# Quadrupolar energy of the Pa3 structure: a wrong attempt and its repair

**The attempt below is wrong:** it takes the cube edge for the distance between neighbours.

## Model

Molecular centres are fixed on an fcc lattice of cube edge $a$, at $(i,j,k)\,a/2$ with integers of even sum. The Pa3 ordering axis at each site is the body diagonal $\big((-1)^k,(-1)^i,(-1)^j\big)/\sqrt3$.

The molecules interact as linear point quadrupoles of moment $\Theta=\sum q\,r^2P_2(\cos\theta)$, with each charge $q$ located relative to the molecular centre and axis. With $C=\Theta^2/(4\pi\varepsilon_0)$, the quadrupole–quadrupole energy at distance $d$ is

$$U=\frac{3C}{4d^5}\left(1-5c_A^2-5c_B^2+2c_\gamma^2-20c_Ac_Bc_\gamma+35c_A^2c_B^2\right).\qquad(1)$$

Here $c_A$ and $c_B$ are the cosines of the angles between the molecular axes and the vector from A to B, and $c_\gamma$ is the cosine of the angle between the axes.

We model ordered ortho-H₂ as a product of rotor states $J=1$, $M=0$, each quantised along its site's diagonal. We assume $a$ = 0.53 nm and $\Theta$ = 0.5 $ea_0^2$, so the energies per molecule $E$ quoted below are the model's.

## The wrong attempt

1. **Angles.** Align each molecule with its diagonal. The origin and its neighbour at $(1,1,0)\,a/2$ have axes $(1,1,1)/\sqrt3$ and $(1,-1,-1)/\sqrt3$, so $c_A^2=2/3$, $c_B=0$ and $c_\gamma^2=1/9$. The other eleven neighbours give the same values, or those with A and B exchanged. Equation (1) becomes
$$U=\frac{3C}{4d^5}\left(1-\frac{10}{3}+\frac29\right)=-\frac{19}{12}\frac{C}{d^5}.$$
2. **Counting.** Each of the twelve pairs is shared by two molecules, giving $6U=-19C/(2d^5)$ per molecule.
3. **Averaging.** Equation (1) is bilinear in the two traceless quadrupole tensors. An axially symmetric distribution about the diagonal multiplies each tensor by $S=\langle P_2(x)\rangle$, where $x$ is the cosine of the tilt. Independent rotors therefore multiply the energy by $S^2$, with
$$S=\int_{-1}^{1}\tfrac32x^2P_2(x)\,dx=\tfrac25.$$
4. **Distance (wrong).** Setting $d=a$ gives
$$E_{\rm wrong}=-\frac{19}{2}\frac{S^2C}{a^5},$$
or $E_{\rm wrong}/k_B$ = −1.19 K.

## The symptom

If $a$ were the nearest-neighbour distance, spheres of diameter $a$ centred on the molecules would not overlap. Yet four such spheres per cell would fill a fraction $4(\pi/6)=2\pi/3$ = 2.09 of its volume, which exceeds one.

The angles also betray the slip. The molecules at distance $a$ are six parallel copies of the central one, with $c_\gamma^2=1$, whereas step 1 used twelve with $c_\gamma^2=1/9$.

## The faulty line

The fault is $d=a$ in step 4. Step 1 took its direction from the vector $(1,1,0)\,a/2$, so the distance must be that vector's length, $R=a/\sqrt2$. Steps 1–3 hold for any $d$ and stand.

## The mended derivation

With $d=R$ and $R^5=a^5/(4\sqrt2)$, the nearest-neighbour energy is

$$\boxed{E=-\frac{19}{2}\,\frac{\langle P_2\rangle^2\,\Theta^2}{4\pi\varepsilon_0R^5}=-38\sqrt2\,\frac{S^2C}{a^5}.}$$

For $S=2/5$ this is $-\tfrac{38}{25}\,C/R^5$. Extending the sum of equation (1) to all other sites with $|i|,|j|,|k|\le4$, each with its own distance and angles, replaces $19/2$ by 10.6.

## Size of the error

| Calculation | $E/k_B$ (K) |
|---|---|
| Twelve neighbours, $d=a$ (**wrong**) | −1.19 |
| Twelve neighbours, $d=R$ | −6.74 |
| Extended sum | −7.53 |

The ratio $E_{\rm wrong}/E=2^{-5/2}$ = 0.177 is independent of $a$, $\Theta$ and $S$. The slip keeps the sign but loses 82.3% of the nearest-neighbour binding, or 5.54 K per molecule in this model. The more distant sites of the extended sum increase the binding by 11.7%, whereas correcting the distance multiplies it by $4\sqrt2$ = 5.66.

The wrong curve lies below the mended one by this same factor at every cube edge, while the extended sum lies only just above the mended one. The curves show the binding per molecule, $-E/k_B$, on a logarithmic axis against $a$, for $\Theta$ = 0.5 $ea_0^2$ and $S=2/5$. All three fall as $a^{-5}$, and the vertical line at $a$ = 0.53 nm crosses them at the magnitudes of the energies in the table.

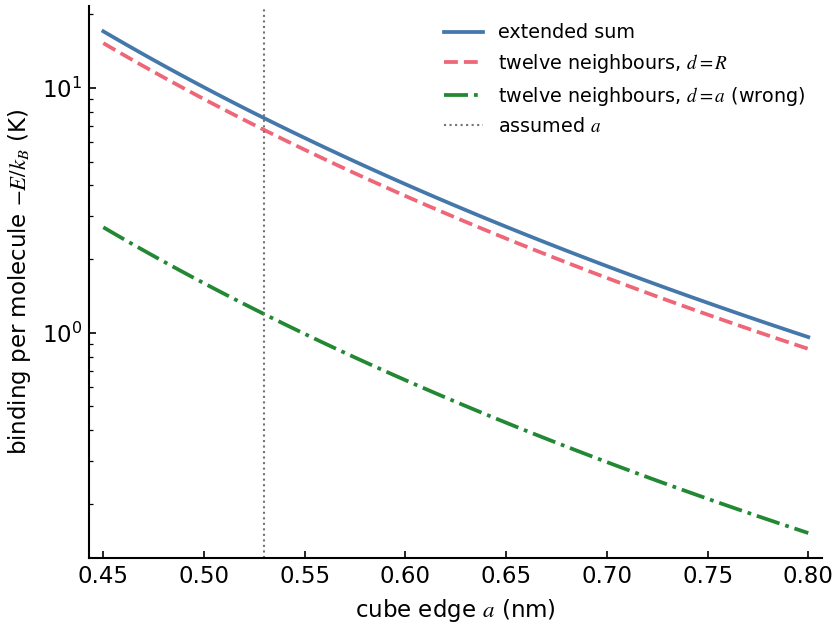

